# How do the correlation length and the correlation function flow under a real-space renormalisation step, and why does decimation fail on the simple cubic lattice?

A real-space renormalisation step with scale factor $b$ replaces the couplings $\mathbf K$ of an Ising model by new couplings $\mathbf K'$. How does one get from there to $\xi(\mathbf K')=\xi(\mathbf K)/b$, to $\nu=1/y_t$ and to $\eta=d+2-2y_h$, and what has to be assumed on the way?

I also have a difficulty with decimation. If I keep every $b$-th spin along each axis and sum over the others, the kept spins are the old spins, so their correlation cannot change. Where is the factor $b^{-2(d-y_h)}$ of the scaling law then? And what does repeated decimation do to the simple cubic Ising model at its critical point?

---

## Answer

The flow of $\xi$ follows from the change of the unit of length. The flow of $G$ involves a second ingredient, the normalisation of the new spin relative to the old one. Decimation fixes that normalisation at 1, which forces $d-2+\eta=0$ at a critical fixed point. Sections 1 to 5 derive these statements, and sections 6 and 7 show that the simple cubic model cannot meet the condition.

### 1. Conventions and premises

Spins $s_{\mathbf x}=\pm1$ sit on a $d$-dimensional hypercubic lattice. Lengths are measured in units of the spacing of the lattice at hand, so after each step the spacing is again 1. A configuration has weight $e^{-\mathcal H}$, with $1/k_BT$ absorbed in $\mathcal H$. The symbol $\mathbf K$ stands for all couplings that are even under spin reversal, and a magnetic field adds $-\sum_{\mathbf x}h_{\mathbf x}s_{\mathbf x}$ to $\mathcal H$.

I consider translation-invariant states in zero field with $\langle s_{\mathbf x}\rangle=0$, on the disordered side of the transition and at the transition itself. With $Z$ the partition function, the correlation function is

$$G(\mathbf y-\mathbf x;\mathbf K)=\langle s_{\mathbf x}s_{\mathbf y}\rangle=\left.\frac{\partial^2\ln Z}{\partial h_{\mathbf x}\,\partial h_{\mathbf y}}\right|_{h=0},\tag{1}$$

where the infinite-volume limit is taken after the derivatives. A scalar argument, as in $G(r)$, means a separation $r\mathbf e_1$ along a lattice axis. The correlation length is defined by

$$\frac1\xi=-\lim_{r\to\infty}\frac1r\ln G(r\mathbf e_1+\mathbf c).\tag{2}$$

I assume that $G\ge0$ and that this limit exists and is independent of the fixed offset $\mathbf c$. A power law gives $\xi=\infty$, and a $G$ that vanishes at large distances is assigned $\xi=0$.

Let $t$ measure the distance from the critical point, with $t>0$ on the disordered side. The exponents are defined by $\xi\sim t^{-\nu}$ as $t\to0$, and by $G\sim r^{-(d-2+\eta)}$ as $r\to\infty$ at $t=0$. Here $\sim$ means that the ratio of the two sides stays between two positive constants.

For the renormalisation step, divide the lattice into cubic blocks of $b^d$ sites, with $b\ge2$ an integer, and give block $\mathbf X$ a new spin $s'_{\mathbf X}=\pm1$. The new spins are drawn with a probability $W(s'|s)\ge0$ that obeys $\sum_{s'}W(s'|s)=1$. The new Hamiltonian $\mathcal H'$ and a spin-independent term $g$ are defined by

$$e^{\,g-\mathcal H'(s')}=\sum_sW(s'|s)\,e^{-\mathcal H(s)}.$$

Summing over $s'$ and using the normalisation of $W$ gives

$$\ln Z=g+\ln Z'.\tag{3}$$

Sections 2 to 4 rest on four premises.

**P1 (form).** The rule $W$ respects spin reversal and translations by whole blocks. In zero field $\mathcal H'$ belongs to the same family as $\mathcal H$, with couplings $\mathbf K'=R(\mathbf K)$.

**P2 (local response to a field).** Let $A$ and $B$ be two cubes of width $w$, made of whole blocks and displaced by $r\mathbf e_1$, that carry weak uniform fields $h_A$ and $h_B$. To first order the step turns these into fields $\lambda h_A$ and $\lambda h_B$ on the images $A'$ and $B'$. The factor $\lambda(\mathbf K)$ is smooth and positive, and it includes the long-distance effect of any other odd couplings that the field generates. At large $r$, neither $g$ nor $\mathcal H'$ contains a term in $h_Ah_B$. The faces of the cubes alter their mutual correlation by a factor $f$ that stays between positive constants as $r\to\infty$. For $b\ll w\ll\min(r,\xi)$, $f$ tends to 1 and $G$ is constant across the cubes to leading order.

**P3 (fixed point).** The map $R$ has a fixed point $\mathbf K^*$ with $\xi=\infty$. Near it there are smooth coordinates $(t,\mathbf u)$, vanishing at $\mathbf K^*$, in which $t'=b^{y_t}t$ with $y_t>0$, while $\mathbf u$ contracts geometrically to zero. The physical model enters this neighbourhood after a finite number of steps, and its $t$ passes through zero with nonzero slope at $T=T_c$.

**P4 (regularity).** Near $\mathbf K^*$, $\xi$ is at least some $\xi_0>0$. For small $\mathbf u$ and $t$ in a closed interval of small positive values, $\xi$ is also bounded above. At $\mathbf K^*$, $G$ is positive at every distance.

### 2. The flow of the correlation length

Apply $\partial^2/\partial h_A\partial h_B$ to (3) at zero field. By (1), the left side gives the sum of $G$ over all pairs with one site in each cube. By P2, $g$ contributes nothing, and each derivative of $\ln Z'$ brings a factor $\lambda$. Hence

$$\sum_{\mathbf x\in A,\;\mathbf y\in B}G(\mathbf y-\mathbf x;\mathbf K)=f\lambda^2\sum_{\mathbf X\in A',\;\mathbf Y\in B'}G(\mathbf Y-\mathbf X;\mathbf K').\tag{4}$$

Hold $w$ fixed, take the logarithm, divide by $-r$ and let $r\to\infty$. The left side is a finite sum of terms that share the decay rate $1/\xi(\mathbf K)$, so it gives $1/\xi(\mathbf K)$. On the right the cubes are $r/b$ apart, which gives $1/[b\,\xi(\mathbf K')]$. The bounded factor $f\lambda^2$ drops out in the limit. Therefore

$$\boxed{\xi(\mathbf K')=\frac{\xi(\mathbf K)}{b}}\tag{5}$$

and after $n$ steps, with $\mathbf K_n$ the $n$-th iterate,

$$\xi(\mathbf K)=b^n\,\xi(\mathbf K_n).\tag{6}$$

**At a fixed point**, (5) reads $\xi=\xi/b$. Since $b>1$, no finite positive number solves this, so $\xi=0$ or $\xi=\infty$. A fixed point of the second kind is called critical.

**The critical manifold** is the set of couplings whose iterates converge to the critical fixed point $\mathbf K^*$. For such a $\mathbf K$, P4 gives $\xi(\mathbf K_n)\ge\xi_0$ for all sufficiently large $n$. By (6), $\xi(\mathbf K)\ge b^n\xi_0$ for all these $n$, so $\xi(\mathbf K)=\infty$ on the whole manifold.

### 3. The exponent $\nu$

The finite number of steps needed to reach the neighbourhood of $\mathbf K^*$ changes $\xi$ by a constant factor, so we may start there. In the coordinates of P3, equation (6) becomes

$$\xi(t,\mathbf u)=b^n\,\xi\!\left(b^{ny_t}t,\mathbf u_n\right).$$

Fix a small $t_0>0$. For $0<t<t_0$, choose the integer $n$ for which $\tau=b^{ny_t}t$ lies in the interval $t_0\le\tau<b^{y_t}t_0$. Then $b^n=(\tau/t)^{1/y_t}$, and

$$\xi(t,\mathbf u)=t^{-1/y_t}\left[\tau^{1/y_t}\,\xi(\tau,\mathbf u_n)\right].$$

As $t\to0$, $n$ grows without bound and $\mathbf u_n\to0$, while $\tau$ stays in its interval. By P4 the bracket stays between two positive constants. Thus $\xi\sim t^{-1/y_t}$, that is,

$$\boxed{\nu=\frac1{y_t}}\tag{7}$$

### 4. The flow of the correlation function and the exponent $\eta$

Now use (4) in the range $b\ll w\ll\min(r,\xi)$, where $f\to1$ and $G$ can be taken out of the sums. The left side has $w^{2d}$ terms and the right side has $(w/b)^{2d}$, so to leading order

$$w^{2d}\,G(r;\mathbf K)=\lambda^2\left(\frac wb\right)^{2d}G(r/b;\mathbf K').$$

The width $w$ cancels, leaving

$$G(r;\mathbf K)=\left(\frac{\lambda(\mathbf K)}{b^d}\right)^2G(r/b;\mathbf K').\tag{8}$$

The rest of this section uses this leading-order form, valid for $r,\xi\gg b$. Define the field exponent by $\lambda(\mathbf K^*)=b^{y_h}$, so that $h'=b^{y_h}h$ at the fixed point. With $\mathbf u=0$ and $\lambda$ at its fixed-point value, (8) is

$$\boxed{G(r,t)=b^{-2(d-y_h)}\,G\!\left(r/b,\;b^{y_t}t\right)}\tag{9}$$

Replacing $\lambda$ by its fixed-point value changes no exponent. Over $n$ steps the omitted factor is $\prod_j[\lambda(\mathbf K_j)/\lambda(\mathbf K^*)]^2$. Because $\lambda$ is smooth, the logarithm of this product is bounded in size by a constant times $\sum_j(|t_j|+|\mathbf u_j|)$. Both parts are bounded by geometric sums that stay finite, whatever $n$ is, as long as the flow remains in the neighbourhood.

At $t=0$, iterating (9) gives

$$G(r,0)=b^{-2n(d-y_h)}\,G(r/b^n,0).$$

Fix a large $r_0$ and choose $n$ so that $\rho=r/b^n$ lies in the interval $r_0\le\rho<br_0$. Then $b^n=r/\rho$, and

$$G(r,0)=r^{-2(d-y_h)}\left[\rho^{2(d-y_h)}\,G(\rho,0)\right].$$

By P4 the bracket stays between two positive constants. Comparison with the definition of $\eta$ gives $d-2+\eta=2(d-y_h)$, or

$$\boxed{\eta=d+2-2y_h}\tag{10}$$

Equation (9) can now be read as a statement about normalisation. At the fixed point the correlation of two new spins is $b^{d-2+\eta}$ times that of two old spins at the same physical separation. This factor compensates for the decay of $G$ between the distances $r/b$ and $r$.

### 5. Decimation

Decimation is the rule

$$W(s'|s)=\prod_{\mathbf X}\delta\!\left(s'_{\mathbf X},\,s_{b\mathbf X}\right),$$

with $\delta$ the Kronecker symbol. The distribution of the new spins is then the marginal distribution of the old spins on the sites $b\mathbf X$. If no generated coupling is discarded, every average of kept spins is the same before and after the step. In particular $\langle s'_{\mathbf 0}s'_{\mathbf X}\rangle=\langle s_{\mathbf 0}s_{b\mathbf X}\rangle$, so

$$\boxed{G'(\mathbf X)=G(b\mathbf X),\qquad\text{or}\qquad G'(r/b)=G(r)}\tag{11}$$

for every $r$ that is a multiple of $b$. This identity is exact and uses none of P1 to P4, since a marginal distribution exists whether or not it is written in terms of couplings. Inserting it in (2) gives $\xi'=\xi/b$, so decimation does obey (5).

Suppose that decimation has a fixed point with correlation function $G^*$. Iterating (11) gives

$$G^*(\mathbf X)=G^*(b^n\mathbf X)\qquad\text{for all }n.\tag{12}$$

If $G^*\sim r^{-(d-2+\eta)}$, the right side behaves as $b^{-n(d-2+\eta)}$, while the left side is independent of $n$. A critical fixed point of decimation therefore needs

$$\boxed{d-2+\eta=0}\tag{13}$$

By (10) this is the same as $y_h=d$, which makes the prefactor in (9) equal to 1.

The obstruction does not depend on the power-law form. If $G^*$ tends to zero at large distances in any manner, then (12) with $n\to\infty$ gives $G^*(\mathbf X)=0$ for every $\mathbf X\ne\mathbf 0$, and the fixed point has $\xi=0$.

**The Ising chain meets condition (13).** With nearest-neighbour coupling $K$, the bond variables $s_xs_{x+1}$ are independent and have mean $v=\tanh K$. Hence $G(r)=v^r$ and $\xi=-1/\ln v$. A bond variable of the decimated chain is a product of $b$ old ones, so $v'=v^b$. The fixed points are $v=0$, with $\xi=0$, and $v=1$, with $\xi=\infty$. At $v=1$ we have $G=1$, so $\eta=1$ and $d-2+\eta=0$.

The chain also gives an independent check of (10). When every second spin is kept, summing over a spin between the kept spins $s_1$ and $s_2$ gives $2\cosh[K(s_1+s_2)+h]$. The term of first order in $h$ in its logarithm is $h(s_1+s_2)\,v/(1+v^2)$. Each kept spin has its own field and two such neighbours, so $\lambda=(1+v)^2/(1+v^2)$. In the limit $K\to\infty$ we have $\lambda\to2$, which gives $y_h=1$ and $d+2-2y_h=1$, the value of $\eta$ just found.

### 6. The simple cubic model violates the condition

Take $d=3$ and $\mathcal H=-K\sum_{\langle\mathbf x\mathbf y\rangle}s_{\mathbf x}s_{\mathbf y}$ with $K>0$, each nearest-neighbour bond counted once. The state is the infinite-volume limit of boxes with free boundaries. Define $K_c$ as the supremum of the couplings for which $\chi=\sum_{\mathbf x}G(\mathbf x)$ is finite. Write $\|\mathbf x\|_1=\sum_i|x_i|$ and $\|\mathbf x\|_\infty=\max_i|x_i|$.

I use the following theorems, which hold for this nearest-neighbour ferromagnet in zero field.

- **Griffiths inequalities.** Averages of products of spins are non-negative and do not decrease when $K$ or the box grows.
- **Messager–Miracle-Solé inequalities.** $G(L)$ does not increase with $L$, and $G(\|\mathbf x\|_1)\le G(\mathbf x)\le G(\|\mathbf x\|_\infty)$.
- **Infrared bound of Fröhlich, Simon and Spencer.** For $K<K_c$, the transform $\hat G(\mathbf k)=\sum_{\mathbf x}G(\mathbf x)e^{-i\mathbf k\cdot\mathbf x}$ obeys $\hat G(\mathbf k)\le1/[K\sum_i2(1-\cos k_i)]$.
- **Simon–Lieb inequality.** At $K_c$ it implies that the sum of $G(\mathbf x)$ over the surface $\|\mathbf x\|_\infty=L$ is at least 1, for every $L\ge1$.
- **Newman's Gaussian inequality.** The average of a product of an even number of spins is at most the sum, over all pairings, of the products of pair correlations.
- **Fisher's walk bound.** $G(\mathbf x)$ is at most the sum of $(\tanh K)^m$ over the self-avoiding walks from $\mathbf 0$ to $\mathbf x$, where $m$ is the length of the walk.

**Lower bound on $G$.** The surface $\|\mathbf x\|_\infty=L$ has $(2L+1)^3-(2L-1)^3=24L^2+2$ sites, and $G(\mathbf x)\le G(L)$ on each of them. The Simon–Lieb inequality then gives $G(L;K_c)\ge1/(24L^2+2)$.

**Upper bound on $G$.** Let $K<K_c$, and take a square of $M\times M$ sites in the plane $x_3=0$, with $M=\lfloor L/2\rfloor+1$. Any two of its sites obey $\|\mathbf x-\mathbf y\|_1\le2(M-1)\le L$, so their correlation is at least $G(L)$. Averaging over the $M^4$ ordered pairs gives

$$G(L)\le\frac1{M^4}\sum_{\mathbf x,\mathbf y}G(\mathbf x-\mathbf y)=\int\frac{d^3k}{(2\pi)^3}\,F(k_1)F(k_2)\,\hat G(\mathbf k).$$

Each $k_i$ runs from $-\pi$ to $\pi$, and

$$F(k)=\left|\frac1M\sum_{j=0}^{M-1}e^{ijk}\right|^2,\qquad0\le F\le1,\qquad\int_{-\pi}^{\pi}\frac{dk}{2\pi}F(k)=\frac1M,$$

the last by Parseval's theorem.

Insert the infrared bound, and put $\mathbf q=(k_1,k_2)$, $q=|\mathbf q|$ and $a=2(1-\cos k_1)+2(1-\cos k_2)$. The integral over $k_3$ is

$$\int_{-\pi}^{\pi}\frac{dk_3}{2\pi}\,\frac1{a+2(1-\cos k_3)}=\frac1{\sqrt{a(a+4)}}.$$

For $|k|\le\pi$ we have $2(1-\cos k)=4\sin^2(k/2)\ge4k^2/\pi^2$. Hence $\sqrt{a(a+4)}\ge2\sqrt a\ge4q/\pi$, and

$$G(L)\le\frac{\pi}{4K}\int\frac{d^2q}{(2\pi)^2}\,\frac{F(k_1)F(k_2)}{q}.$$

For any $q_0>0$, write $1/q=1/q_0+(1/q-1/q_0)$. By Parseval's theorem the first part contributes $1/(q_0M^2)$ to the integral. The second part is negative for $q>q_0$, so dropping that region and using $F\le1$ in the disc $q<q_0$ bounds its contribution by

$$\frac1{(2\pi)^2}\int_0^{q_0}2\pi q\left(\frac1q-\frac1{q_0}\right)dq=\frac{q_0}{4\pi}.$$

The sum $1/(q_0M^2)+q_0/(4\pi)$ is smallest at $q_0=2\sqrt\pi/M$, where it equals $1/(\sqrt\pi M)$. Since $M>L/2$,

$$G(L)\le\frac{\sqrt\pi}{4KM}\le\frac{\sqrt\pi}{2KL}.$$

By the Griffiths inequalities, the correlation in any finite box obeys the same bound. That correlation is continuous in $K$, so it obeys the bound at $K_c$ too, and so does its infinite-volume limit. The two bounds together are

$$\boxed{\frac1{24L^2+2}\le G(L;K_c)\le\frac{\sqrt\pi}{2K_cL}}\tag{14}$$

**Consequences.** The lower bound excludes exponential decay, so $\xi(K_c)=\infty$. If the critical correlation is a power law, (14) confines its exponent to

$$1\le d-2+\eta\le2,\tag{15}$$

which contradicts (13). By (10), a transformation that satisfies P1 to P4 for this model has $2\le y_h\le5/2$, whereas a critical fixed point of decimation needs $y_h=3$.

The bounds also determine where decimation takes the critical model. After $n$ steps the correlation function is $G_n(\mathbf X)=G(b^n\mathbf X;K_c)$, so for $\mathbf X\ne\mathbf 0$

$$G_n(\mathbf X)\le\frac{\sqrt\pi}{2K_c\,b^n\|\mathbf X\|_\infty}\longrightarrow0\qquad(n\to\infty).$$

By the Griffiths and Newman inequalities, the average of a product of any even number of distinct kept spins tends to zero as well. Averages of odd products vanish by symmetry. The probabilities of the configurations of a finite set of spins are linear combinations of these averages and a constant. Every finite set of kept spins therefore becomes independent, with both signs equally likely.

In this sense **decimation carries the critical model to the infinite-temperature fixed point**, although $\xi=\infty$ after every finite number of steps. The two statements are compatible because the limits do not commute: $\xi$ is obtained from $r\to\infty$ at fixed $n$, and the limiting distribution from $n\to\infty$ at fixed $r$.

### 7. Numerical illustration

Decimate the critical simple cubic model with $b$ = 2. To evaluate (14) we need a lower bound on $K_c$. A self-avoiding walk has 6 choices for its first step and at most 5 for each later one. With $v=\tanh K<1/5$, Fisher's bound gives

$$\chi\le1+\sum_{m=1}^\infty6\cdot5^{m-1}v^m=\frac{1+v}{1-5v}<\infty.$$

Hence $K_c\ge K_0=\operatorname{artanh}(1/5)$, which is 0.203. The upper bound in (14) is then at most $C/L$, where $C=\sqrt\pi/(2K_0)$ equals 4.37.

After $n$ steps, nearest neighbours of the new lattice are $L=b^n$ original spacings apart, and their correlation is $G_n(1)=G(L;K_c)$. The table gives its bounds, rounded to three figures.

| Steps $n$ | $L=b^n$ | Lower bound $1/(24L^2+2)$ | Upper bound $C/L$ |
|---|---|---|---|
| 3 | 8 | 6.50 × 10⁻⁴ | 0.546 |
| 6 | 64 | 1.02 × 10⁻⁵ | 0.0683 |
| 9 | 512 | 1.59 × 10⁻⁷ | 0.00854 |
| 12 | 4096 | 2.48 × 10⁻⁹ | 0.00107 |

Before any decimation, (14) with $L=1$ gives a nearest-neighbour correlation of at least 0.0385. The upper bound first falls below that value at step 7, and it halves with each further step. After 12 steps, the probability $[1+G_n(1)]/2$ that two neighbouring kept spins are parallel lies between 1/2 and 0.50053, although the correlation length is still infinite.

The number of steps $n$ runs from 0 to 12 in the plot, which shows the two bounds on $G_n(1)=G(L;K_c)$ for $b$ = 2, with $L=b^n$ and the curves drawn through the integer values of $n$. The correlation must lie between the curves, so from step 7 on it is below the horizontal line, the lower bound on its value before decimation. The upper curve forces it to zero, while the lower curve, which falls only as a power of $L$, keeps $\xi$ infinite.

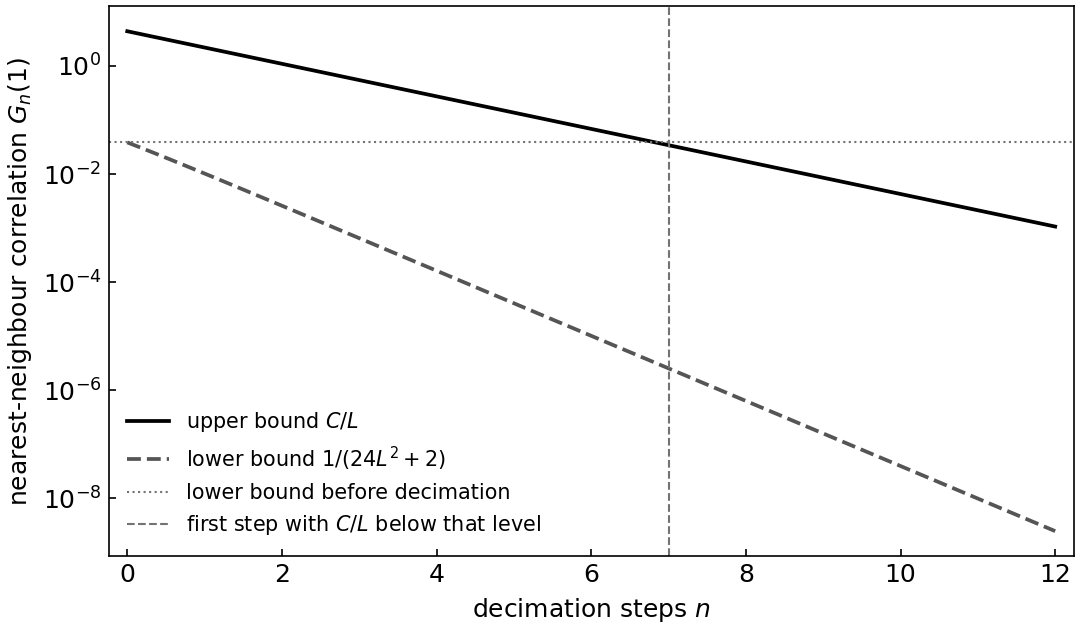

To hold a critical power law fixed, a step would have to multiply the correlation at a given physical separation by $b^{d-2+\eta}$. By (15) this factor lies between 2 and 4. By (11), decimation multiplies it by 1.